# Decay of a coherent composition wave in a Si/SiGe superlattice

I want the decay rate of a small one-dimensional composition wave in a superlattice whose layers share one in-plane lattice. With $c$ the atomic fraction of Ge, $c_0$ its mean and $k$ the wavenumber, the result I derive is

$$R(k)=k^2D\left[1+\frac{2\eta^2Y}{f''(c_0)}+\frac{2\kappa k^2}{f''(c_0)}\right].$$

The amplitude of the wave then falls as $e^{-Rt}$.

## Premises and conventions

1. The composition varies along $z$, the growth direction, and is uniform in the plane. The axes $x,y,z$ lie along the cube axes of the crystal. I write $u(z,t)=c(z,t)-c_0$, and the profile is periodic in $z$, so the mean $\langle u\rangle$ over a period is zero.
2. $f(c)$ is the Helmholtz free energy per volume of a homogeneous, stress-free alloy at the anneal temperature. Primes on $f$ are derivatives with respect to $c$. I take $f''(c_0)>0$.
3. A composition gradient adds $\kappa(\partial c/\partial z)^2$ per volume, with constant $\kappa$ and without a factor $1/2$.
4. The stress-free lattice parameter $a(c)$ obeys $d\ln a/dc=\eta$ with constant $\eta$. Elasticity is linear, and the elastic constants do not depend on composition.
5. The layers are coherent: no dislocation forms, and every layer has the same in-plane lattice parameter $a_\parallel$. The stack stays flat, and its top surface is free.
6. Lengths and volumes refer to the uniform crystal at $c_0$. I keep the leading order in the strains, so the small changes of length do not enter the diffusion equation.
7. Si and Ge exchange on a conserved set of lattice sites. The flux of $c$ is proportional to the gradient of the diffusion potential, with a mobility $M(c)>0$.

## Step 1: elastic energy of a coherent layer

A layer of composition $c$ would have the lattice parameter $a(c)$ if it were free. Coherency gives it $a_\parallel$ instead. Its elastic strain along both $x$ and $y$ is therefore

$$\varepsilon=\ln\frac{a_\parallel}{a(c)}=e-\eta u,\qquad e=\ln\frac{a_\parallel}{a(c_0)}.$$

The second form follows from premise 4, because $\ln a(c)=\ln a(c_0)+\eta u$.

Let $\varepsilon_z$ be the elastic strain along $z$. Shear strains would add a positive quadratic energy without relieving the misfit, so they are zero at equilibrium. The elastic energy density of a cubic crystal is then

$$W=\tfrac12C_{11}(2\varepsilon^2+\varepsilon_z^2)+C_{12}(\varepsilon^2+2\varepsilon\varepsilon_z).$$

Mechanical equilibrium requires $\partial\sigma_{zz}/\partial z=0$, and the free surface sets $\sigma_{zz}=0$. Hence $\sigma_{zz}$ vanishes in every layer:

$$\sigma_{zz}=\frac{\partial W}{\partial\varepsilon_z}=C_{11}\varepsilon_z+2C_{12}\varepsilon=0
\quad\Rightarrow\quad \varepsilon_z=-\frac{2C_{12}}{C_{11}}\varepsilon .$$

I insert this into $W$. The terms with $C_{12}^2/C_{11}$ are $+2\varepsilon^2$ from $\tfrac12C_{11}\varepsilon_z^2$ and $-4\varepsilon^2$ from $2C_{12}\varepsilon\varepsilon_z$, so

$$W=Y\varepsilon^2,\qquad Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

This $Y$ is the biaxial modulus for a (001) layer. The in-plane stress is $Y\varepsilon$ along each of two directions, and half of stress times strain, summed over both, gives $Y\varepsilon^2$ again. This is why no factor $1/2$ stands in front of $Y$.

## Step 2: the common in-plane lattice drops out

The elastic energy per volume, averaged over a period, is

$$\langle Y(e-\eta u)^2\rangle=Ye^2-2Ye\eta\langle u\rangle+\eta^2Y\langle u^2\rangle
=Ye^2+\eta^2Y\langle u^2\rangle .$$

Two mechanical cases are of interest to me.

- If the stack is free to choose its in-plane lattice, minimising over $e$ gives $e=0$, that is $a_\parallel=a(c_0)$.
- If a thick substrate clamps the stack, $e$ is a constant set by the substrate. For a Si substrate, premise 4 gives $e=-\eta c_0$.

In both cases $e$ does not change during the anneal. The term $Ye^2$ is then a constant, and the part that depends on the wave is $\eta^2Y(c-c_0)^2$. Clamping to the substrate stores more energy, but it leaves the restoring force on the wave unchanged. The free energy per area over one period $\lambda$ is, up to a constant,

$$\mathcal F=\int_0^\lambda\left[f(c)+\eta^2Y(c-c_0)^2+\kappa\left(\frac{\partial c}{\partial z}\right)^2\right]dz .$$

## Step 3: the diffusion potential

I change $c$ by a small periodic $v(z)$. To first order in $v$ the free energy changes by

$$\delta\mathcal F=\int_0^\lambda\left[f'(c)\,v+2\eta^2Y(c-c_0)\,v+2\kappa\frac{\partial c}{\partial z}\frac{\partial v}{\partial z}\right]dz .$$

I integrate the last term by parts. The boundary term $2\kappa(\partial c/\partial z)v$ has equal values at $0$ and $\lambda$ and cancels, so $\delta\mathcal F=\int\mu v\,dz$ with

$$\mu=f'(c)+2\eta^2Y(c-c_0)-2\kappa\frac{\partial^2c}{\partial z^2}.$$

Here $\mu$ is an energy per volume: the free energy gained per unit increase of $c$ when Ge replaces Si at fixed $a_\parallel$. Had I kept $e$ in the local energy, $\mu$ would contain the further constant $-2Ye\eta$, whose gradient is zero.

## Step 4: the diffusion equation

Premise 7 gives the flux and the conservation law

$$J=-M(c)\frac{\partial\mu}{\partial z},\qquad
\frac{\partial c}{\partial t}=-\frac{\partial J}{\partial z}
=\frac{\partial}{\partial z}\left[M(c)\frac{\partial\mu}{\partial z}\right].$$

To fix the meaning of $D$, I consider a stress-free alloy and drop the gradient energy. Then $\mu=f'(c)$ and

$$J=-M(c)f''(c)\frac{\partial c}{\partial z}.$$

Comparison with Fick's law $J=-D\,\partial c/\partial z$ gives

$$D=M(c_0)f''(c_0)$$

at the mean composition. This $D$ is the interdiffusion coefficient without the coherency and gradient terms. Those terms must not be included in it a second time.

## Step 5: linearise and solve

The gradient of the full potential is

$$\frac{\partial\mu}{\partial z}=\left[f''(c)+2\eta^2Y\right]\frac{\partial u}{\partial z}-2\kappa\frac{\partial^3u}{\partial z^3}.$$

Every term on the right contains a derivative of $u$, so $\partial\mu/\partial z$ is itself of first order. To first order I may therefore replace $M(c)$ by $M_0=M(c_0)$ and $f''(c)$ by $f''_0=f''(c_0)$. The composition dependence of the mobility first enters at second order. The linear equation is

$$\frac{\partial u}{\partial t}=M_0\left(f''_0+2\eta^2Y\right)\frac{\partial^2u}{\partial z^2}-2M_0\kappa\frac{\partial^4u}{\partial z^4}.$$

For $u=A(t)\cos kz$ the second derivative gives $-k^2u$ and the fourth gives $+k^4u$. Thus

$$\frac{dA}{dt}=-M_0k^2\left[f''_0+2\eta^2Y+2\kappa k^2\right]A .$$

I take $f''_0$ out of the bracket and use $M_0f''_0=D$:

$$\boxed{\;A(t)=A(0)e^{-R(k)t},\qquad
R(k)=k^2D\left[1+\frac{2\eta^2Y}{f''_0}+\frac{2\kappa k^2}{f''_0}\right]\;}$$

The premises used are a small amplitude, a variation along one cube axis, coherency, composition-independent $Y$, $\eta$ and $\kappa$, and a linear flux law.

## Step 6: check through the dissipated energy

The factors of 2 are easy to misplace, so I derive the rate a second time from the energy balance. With $\Phi=f''_0+2\eta^2Y+2\kappa k^2$ and $\langle\cos^2kz\rangle=\langle\sin^2kz\rangle=1/2$, the excess free energy per volume of the wave is

$$\left\langle\tfrac12f''_0u^2+\eta^2Yu^2+\kappa\left(\frac{\partial u}{\partial z}\right)^2\right\rangle=\frac{A^2\Phi}{4}.$$

The linear term of $f$ has averaged to zero. For the same wave, the varying part of the potential is $\Phi A\cos kz$. The conservation law and one integration by parts give the rate at which the mean free energy density falls:

$$M_0\left\langle\left(\frac{\partial\mu}{\partial z}\right)^2\right\rangle=\tfrac12M_0k^2\Phi^2A^2 .$$

Equating this to $-d(A^2\Phi/4)/dt=-\tfrac12\Phi A\,dA/dt$ yields $dA/dt=-M_0k^2\Phi A$, in agreement with Step 5.

## Step 7: what the formula says

**Sign of the strain term.** For a positive modulus, $2\eta^2Y/f''_0$ is positive whether Ge expands or contracts the lattice, because $\eta$ enters squared. Coherency strain speeds up the decay of the wave: a uniform alloy stores less misfit energy than a modulated one with the same mean.

**Dependence on period.** The strain term in the bracket does not depend on $k$. If $R/k^2$ is plotted against $k^2$ at fixed temperature and mean composition, the model gives a straight line:

$$\frac{R}{k^2}=D\left(1+\frac{2\eta^2Y}{f''_0}\right)+\frac{2D\kappa}{f''_0}k^2 .$$

Its intercept is $D$ multiplied by the strain factor. To obtain $D$ from the intercept I must divide by that factor.

**Harmonics.** A periodic profile of small amplitude is a sum of waves with wavenumbers $mk$, $m=1,2,\dots$. The equation is linear, so each decays by itself. Let $s=2\eta^2Y/f''_0$ and $g=2\kappa k^2/f''_0$. Then

$$\frac{R(mk)}{R(k)}=m^2\,\frac{1+s+m^2g}{1+s+g}.$$

For $\kappa\ge0$ this ratio is at least $m^2$. The fundamental, whose wavelength is the superlattice period, therefore outlives the higher harmonics.

## Step 8: a model for $f''$ and $\kappa$

For numbers I need $f''_0$ and $\kappa$ from one consistent model. I take a regular solution on the diamond lattice, with nearest-neighbour bonds and random occupation of the sites at the local composition.

Let $w$ be the energy of a Si–Ge bond minus the mean of the Si–Si and Ge–Ge bond energies. Apart from terms linear in composition, whose sum is fixed by conservation, a bond between sites of compositions $c_i$ and $c_j$ has the mean energy

$$w\left[c_i(1-c_j)+c_j(1-c_i)\right]
=w\left[c_i(1-c_i)+c_j(1-c_j)+(c_i-c_j)^2\right].$$

Multiplying out both sides confirms the equality. Each atom has four bonds. The first two terms on the right belong to the two ends of the bond, so each atom collects $4w\,c(1-c)=\Omega c(1-c)$ with $\Omega=4w$.

The squared difference gives the gradient energy. Successive (001) planes are $a/4$ apart, and each atom has two bonds to the plane above and two to the plane below. Counting upward bonds counts each bond once. For a slowly varying profile $c_i-c_j$ has magnitude $(a/4)|\partial c/\partial z|$, so the energy per atom is

$$2w\left(\frac a4\right)^2\left(\frac{\partial c}{\partial z}\right)^2
=\frac{\Omega a^2}{32}\left(\frac{\partial c}{\partial z}\right)^2 .$$

The cubic cell of volume $a^3$ holds eight atoms, so the site density is $n=8/a^3$ and

$$\kappa=\frac{n\Omega a^2}{32}.$$

Adding the entropy of random mixing, I have

$$f(c)=n\left\{\Omega c(1-c)+k_BT\left[c\ln c+(1-c)\ln(1-c)\right]\right\}.$$

Two derivatives give

$$f''(c)=n\left[\frac{k_BT}{c(1-c)}-2\Omega\right].$$

The slow-variation step can be checked without expansion. For a cosine wave the phase advances by $q=ka/4$ from plane to plane. The mean square difference between neighbouring planes is $A^2(1-\cos q)$, where the gradient form has $A^2q^2/2$. The gradient energy is thus too large by the fraction $1-2(1-\cos q)/q^2$ of itself, which I evaluate below.

## Step 9: a superlattice of 20 nm period at 850 °C

I take a Si/SiGe superlattice, coherent on a Si(001) substrate, with mean Ge fraction $c_0=$ 0.15. The calculation concerns the late stage of the anneal, when the remaining modulation is a small cosine wave with the superlattice period.

**Inputs.** The elastic constants of Si are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (compiled values, Oses 2018, temperature not stated). I assume that they apply to the whole stack at the anneal temperature. The other parameters of the model are assumed:

- misfit coefficient $\eta=$ 0.04,
- lattice parameter $a=$ 0.54 nm,
- interaction energy $\Omega=$ 0.03 eV per atom,
- interdiffusion coefficient $D=$ 10⁻¹⁷ cm²/s at $c_0$.

The results below are therefore those of this model.

**Stiffness of the free energy.** The temperature is $T=$ 1123.15 K, so $k_BT=$ 0.0968 eV. The site density is $n=$ 5.08 × 10²² cm⁻³. These give

$f''_0=$ 5.69 GPa.

This is positive, as premise 2 requires.

**Strain term.** The biaxial modulus is $Y=$ 180 GPa. Hence $2\eta^2Y=$ 0.577 GPa and

$s=2\eta^2Y/f''_0=$ 0.101.

**Gradient term.** The wavenumber is $k=2\pi/\lambda=$ 0.314 nm⁻¹, and the bond model gives $\kappa=$ 2.23 × 10⁻¹² J/m. Hence

$g=2\kappa k^2/f''_0=$ 7.72 × 10⁻⁵.

The strain term is larger than the gradient term by a factor of 1310. The phase step between planes is $q=$ 0.0424, so replacing finite differences by a gradient changes $g$ by the fraction 1.5 × 10⁻⁴ of itself.

**Rate.** I compare the plain diffusion rate with the corrected one, and the amplitude left after an anneal of 3600 s:

| Quantity | $k^2D$ alone | with strain and gradient terms |
|---|---|---|
| decay rate (s⁻¹) | 9.87 × 10⁻⁵ | 1.09 × 10⁻⁴ |
| time to fall to $1/e$ (s) | 1.01 × 10⁴ | 9200 |
| remaining fraction $A(t)/A(0)$ | 0.701 | 0.676 |

In this model the coherent superlattice loses its modulation faster than $k^2D$ alone predicts, by a factor of $1+s+g=$ 1.101. If I read $R/k^2$ as the interdiffusion coefficient, I would obtain 1.10 × 10⁻¹⁷ cm²/s in place of the assumed $D$.

Step 9 is extended here to other mean compositions and anneal temperatures: the plot shows the factor $R/(k^2D)=1+s+g$ against $c_0$, with the period held at 20 nm and $\eta$, $\Omega$, $a$ and the elastic constants unchanged. The factor grows as $c_0$ rises towards 1/2, and at a given composition it is larger at the lower temperature.

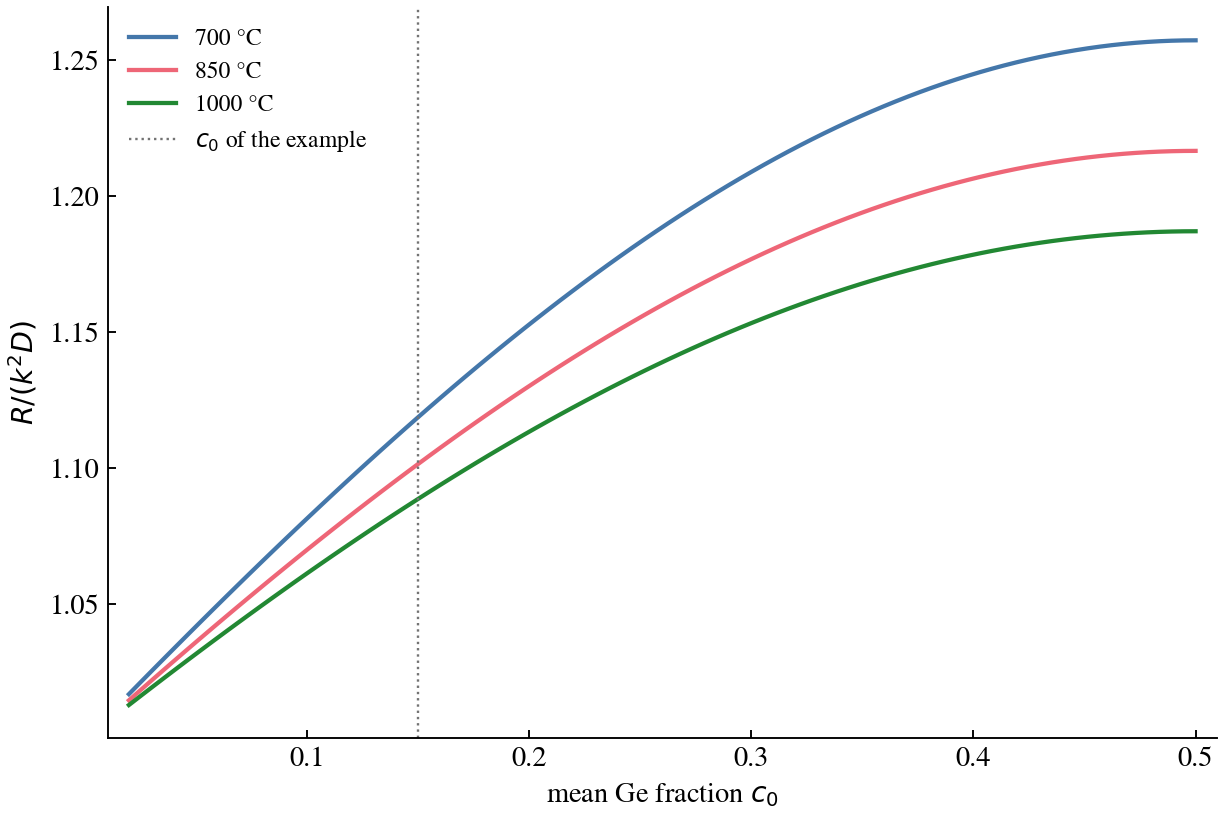

